# Margin comments on the logarithmic rise of a stored 0

**The statement.** An n-channel access transistor joins a storage node to a bitline held at $V_H>0$. Wordline and body are held at fixed potentials. The node starts at $V(0)=0$, and its total capacitance $C_s$ to fixed conductors is constant. All potentials are measured from ground unless another reference is named. Let $q>0$ be the elementary charge, $v_t=k_BT/q$, and $I_0$ the channel leakage at $V=0$. If the channel is the sole leakage path and $V$ stays several $v_t$ below $V_H$, then

$$V(t)=v_t\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{C_sv_t}{I_0}.$$

**At "the node acts as the source".** The source of an n-channel transistor is the terminal at the lower potential. Here $V<V_H$, so electrons leave the node for the bitline. The conventional current $I$ runs from bitline to node and is counted positive. It charges the node:

$$C_s\frac{dV}{dt}=I(V).$$

## First derivation: diffusion and a differential equation

**At "wordline and body fixed".** Let $\psi$ be the surface potential relative to the body, $V_W$ the wordline potential, $V_B$ the body potential, $V_{FB}$ the flat-band voltage and $\gamma$ the body factor. In weak inversion the electron charge is dropped against the depletion charge, and Gauss's law in the depletion approximation gives

$$V_W-V_B=V_{FB}+\psi+\gamma\sqrt{\psi}.$$

The node potential does not appear. Hence $\psi$ keeps its value while $V$ rises, and it is the same at every point of a long, uniform channel.

**At "the leakage is exponential".** Let $x$ run from the node end, $x=0$, to the bitline end, $x=L$. For Boltzmann statistics the electron number per area is

$$N(x)=N_*\,e^{-\varphi(x)/v_t},$$

where $\varphi$ is the electron quasi-Fermi potential and $N_*$ contains the fixed $\psi$ and $V_B$. The contacts set $\varphi(0)=V$ and $\varphi(L)=V_H$.

Since $\psi$ is uniform, there is no lateral field and the electrons move by diffusion. In the quasi-steady state their flux is the same at every $x$, so $N(x)$ is linear. With channel width $w_c$ and diffusion constant $D$,

$$I=\frac{q\,w_cD}{L}\,[N(0)-N(L)]=K\left(e^{-V/v_t}-e^{-V_H/v_t}\right),\qquad K=\frac{q\,w_cDN_*}{L}.$$

Write $\beta=e^{-V_H/v_t}$. At $V=0$ the current is $I_0=K(1-\beta)$, and therefore

$$I(V)=I_0\,\frac{e^{-V/v_t}-\beta}{1-\beta}.$$

**At "why $v_t$ and not $nv_t$".** The subthreshold slope factor is $n=d(V_W-V_B)/d\psi=1+\gamma/(2\sqrt\psi)$. In the threshold description the current varies as $\exp[(V_{GS}-V_T)/(nv_t)]$, with $V_{GS}=V_W-V$. Two things happen when the node rises by $V$:

- The gate-source voltage falls by $V$.
- The source-body voltage grows by $V$. The threshold $V_T=V_{FB}+\psi_0+\gamma\sqrt{\psi_0+V-V_B}$, with $\psi_0$ the threshold surface potential at zero source-body bias, rises with slope $n-1$ when both slopes are taken at the same surface potential.

To linear order the exponent changes by

$$\frac{-V-(n-1)V}{nv_t}=-\frac{V}{v_t}.$$

The factor $n$ cancels because the body stays fixed. Omitting the body effect would leave $nv_t$ in the exponent.

**At "integrating gives".** Set $W=e^{V/v_t}$ and $s=t/t_0$. Then $dW/ds=W\,d(V/v_t)/ds$, and the charging equation becomes linear:

$$\frac{dW}{ds}=\frac{1-\beta W}{1-\beta},\qquad W(0)=1.$$

Its solution is

$$W(s)=\frac{1-(1-\beta)\,e^{-\beta s/(1-\beta)}}{\beta}.$$

For $\beta\to0$ at fixed $s$, this tends to $1+s$. Taking the logarithm gives $V=v_t\ln(1+t/t_0)$, the stated law.

**At "several $v_t$ below the bitline".** The condition can be made quantitative. Since $W\ge1$, the slope $dW/ds$ is at most 1, so $W\le1+s$. Putting this upper bound back into the right-hand side gives a lower bound:

$$W\ge1+\int_0^s\left(1-\frac{\beta s'}{1-\beta}\right)ds'=1+s-\frac{\beta s^2}{2(1-\beta)}.$$

Let $V_{\log}=v_t\ln(1+s)$ lie $m\,v_t$ below $V_H$, with $m>0$. Then $\beta(1+s)=e^{-m}$ and $\beta\le e^{-m}$. Because $s^2<(1+s)^2$, the relative error of $W$ obeys

$$0\le\frac{1+s-W}{1+s}\le\varepsilon,\qquad \varepsilon=\frac{1}{2(e^m-1)}.$$

For $\varepsilon<1$, the logarithmic law therefore overestimates $V$ by at most $-v_t\ln(1-\varepsilon)$. For $m=$ 5, $\varepsilon$ is 0.00339.

**At "self-limited".** The logarithm has no ceiling. What it limits is the rate:

$$I=I_0e^{-V/v_t}=\frac{I_0}{1+t/t_0}.$$

The ceiling comes from the bitline term: the solution for $W$ tends to $1/\beta$ as $s\to\infty$, which means $V\to V_H$.

## Second derivation: counting electrons

**At "each electron makes the next one slower".** This route uses neither a concentration profile nor a differential equation. It follows single departures from the node and adds their mean waiting times.

After $k$ electrons have left, the node potential is $V_k=kq/C_s$. Removing the next one changes the electrostatic energy by

$$\frac{q^2}{2C_s}\left[(k+1)^2-k^2\right]=\frac{q^2}{C_s}\left(k+\tfrac12\right).$$

The electrochemical energy from which this electron starts is thus $\mu_k=\mu_*-(k+\tfrac12)q^2/C_s$, with $\mu_*$ fixed.

**At "the barrier does not follow the node".** Let $\mathcal T(E)$ be the transmission from node to bitline at energy $E$, summed over transverse modes. Its energy scale is tied to the barrier, which the fixed electrodes hold in place. With Boltzmann occupation and a factor 2 for spin, the departure rate is

$$\Gamma_k=\frac{2}{h}\int \mathcal T(E)\,e^{-(E-\mu_k)/k_BT}\,dE.$$

If $\mathcal T(E)$ does not depend on $k$, the node enters through $\mu_k$ alone, and this factor comes out of the integral. Define

$$\delta=\frac{q^2}{C_sk_BT}=\frac{q}{C_sv_t}.$$

The ratio of rates is $\Gamma_k/\Gamma_0=e^{-k\delta}$; the half-step in the charging energy cancels. The initial leakage fixes $\Gamma_0=I_0/q$, so

$$\Gamma_k=\frac{I_0}{q}\,e^{-k\delta}.$$

**At "sum the waiting times".** Departures are memoryless and returns from the bitline are left out. The wait for departure $k+1$ is then exponentially distributed with mean $1/\Gamma_k$. The mean time for $N$ departures is a geometric sum:

$$\overline{t_N}=\frac{q}{I_0}\sum_{k=0}^{N-1}e^{k\delta}=\frac{q}{I_0}\,\frac{e^{N\delta}-1}{e^\delta-1}.$$

Now $N\delta=V_N/v_t$ and $q/I_0=\delta\,t_0$. Hence

$$\overline{t_N}=t_0\,\frac{\delta}{e^\delta-1}\left(e^{V_N/v_t}-1\right).$$

Let the charge step shrink while $V_N=V$, $v_t$, $C_s$ and $I_0$ stay fixed. Then $\delta\to0$, the fraction tends to 1, and

$$\overline{t}(V)=t_0\left(e^{V/v_t}-1\right).$$

**At "invert for $V(t)$".** A mean time to reach a voltage is not yet a voltage at a given time. The gap closes through the variance. Independent exponential waits have variances $1/\Gamma_k^2$, which add. Dividing their sum by the squared mean gives

$$\frac{\operatorname{Var}t_N}{\overline{t_N}^{\,2}}=\frac{e^{N\delta}+1}{e^{N\delta}-1}\,\frac{e^\delta-1}{e^\delta+1}=\frac{\tanh(\delta/2)}{\tanh(N\delta/2)}.$$

At fixed $V>0$ this ratio vanishes as $\delta\to0$. By Chebyshev's inequality the passage time then converges in probability to $\overline t(V)$. At a given $t$, every level with $\overline t(V)<t$ has been passed with probability tending to 1, and every level with $\overline t(V)>t$ with probability tending to 0. Since $\overline t(V)$ is continuous and increasing, the node voltage converges to its inverse:

$$V(t)=v_t\ln\!\left(1+\frac{I_0t}{C_sv_t}\right).$$

## What each route assumes

**Common premises.** Temperature, $C_s$ and the potentials of wordline, body and bitline are constant. The channel is the sole leakage path. The electrons obey Boltzmann statistics, and the barrier is not moved by the node.

**First route.** The channel is long and uniform, its electron charge is dropped against the depletion charge, and transport is diffusive and quasi-steady. The bitline term is kept until the end, so this route supplies both the error bound and the final approach to $V_H$.

**Second route.** Transmission at a given energy is independent of the node voltage, departures are memoryless, and returns are omitted from the start. The continuous law requires $\delta\to0$. No diffusion constant or linear profile is needed; in exchange, the route supplies the spread of the passage time.

## Numbers for a logic-process cell

**At "insert the leakage".** The model cell has $I_0=$ 10 pA at 105 °C. Assumed are $C_s=$ 5 fF and $V_H=$ 1 V. Then $v_t=$ 32.6 mV and $t_0=$ 16.3 µs. The law gives:

| $t$ (ms) | $V$ (mV) | $I$ (pA) |
|---:|---:|---:|
| 0.01 | 15.6 | 6.20 |
| 0.1 | 64.0 | 1.40 |
| 1 | 135 | 0.160 |
| 10 | 209 | 0.0163 |

All four voltages lie more than 5 $v_t$ below the bitline, so the error bound above applies: the law overestimates each by at most 0.111 mV. A constant current $I_0$ would give 2 V after 1 ms, which exceeds the bitline voltage.

**At "retention time of a 0".** Let the 0 count as lost at an assumed node voltage $V_f=$ 0.2 V. The mean retention time in the continuous limit is

$$t_f=t_0\left(e^{V_f/v_t}-1\right),$$

which is 7.53 ms. The constant-current estimate $C_sV_f/I_0$ is 0.100 ms, smaller by a factor of 75.3. For this cell $\delta=$ 9.83 × 10⁻⁴, and the variance formula gives a relative standard deviation of 2.22 % for the retention time of repeated runs.

**At "how much does a leakier transistor matter".** Doubling $I_0$ at fixed $t$ raises the node by

$$v_t\ln\frac{1+2t/t_0}{1+t/t_0}<v_t\ln2,$$

where $t_0$ belongs to the original current. The bound is 22.6 mV here. At fixed $V_f$, however, $t_f$ is proportional to $1/I_0$, so the same doubling halves the retention time. The logarithm compresses a change of leakage when voltage is read at a fixed time, but not when time is read at a fixed voltage.

Time $t$ runs along a logarithmic axis, and the logarithmic law gives the node voltage for the original leakage of 10 pA and for twice that value, with $C_s=$ 5 fF and the temperature of 105 °C held fixed. At late times both curves are nearly straight and parallel, a small and almost constant voltage apart. The leakier cell nevertheless reaches the level $V_f=$ 0.2 V in half the time.

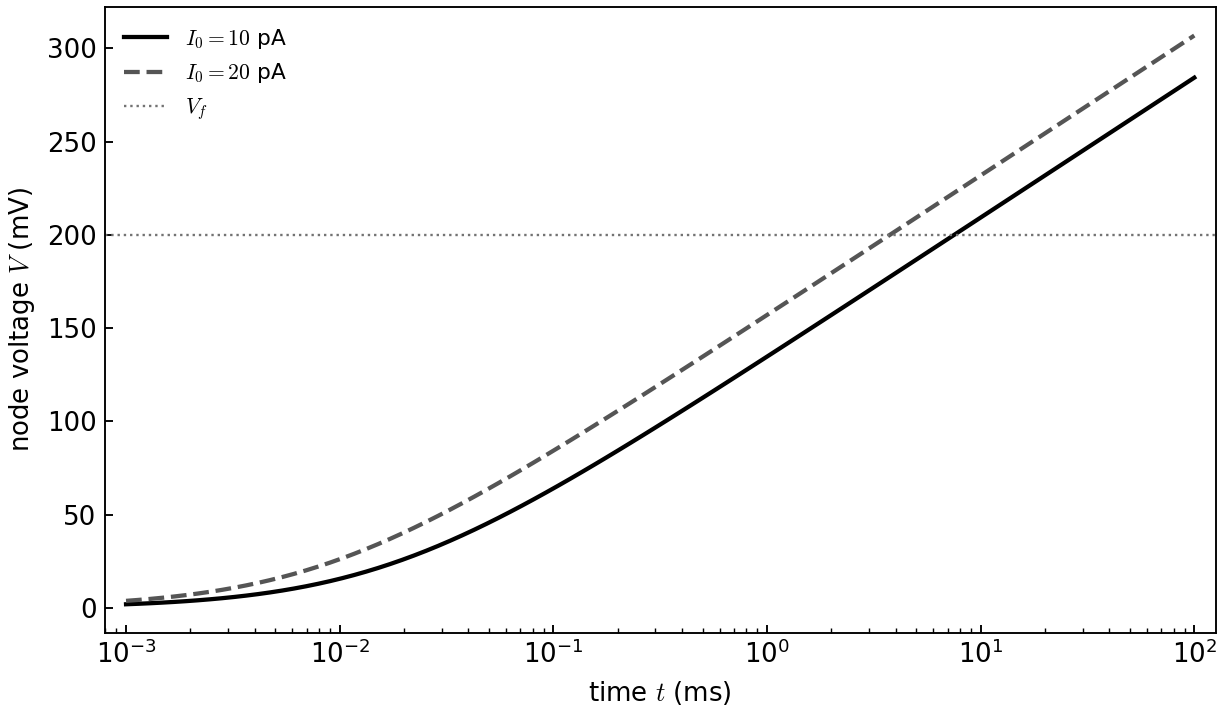

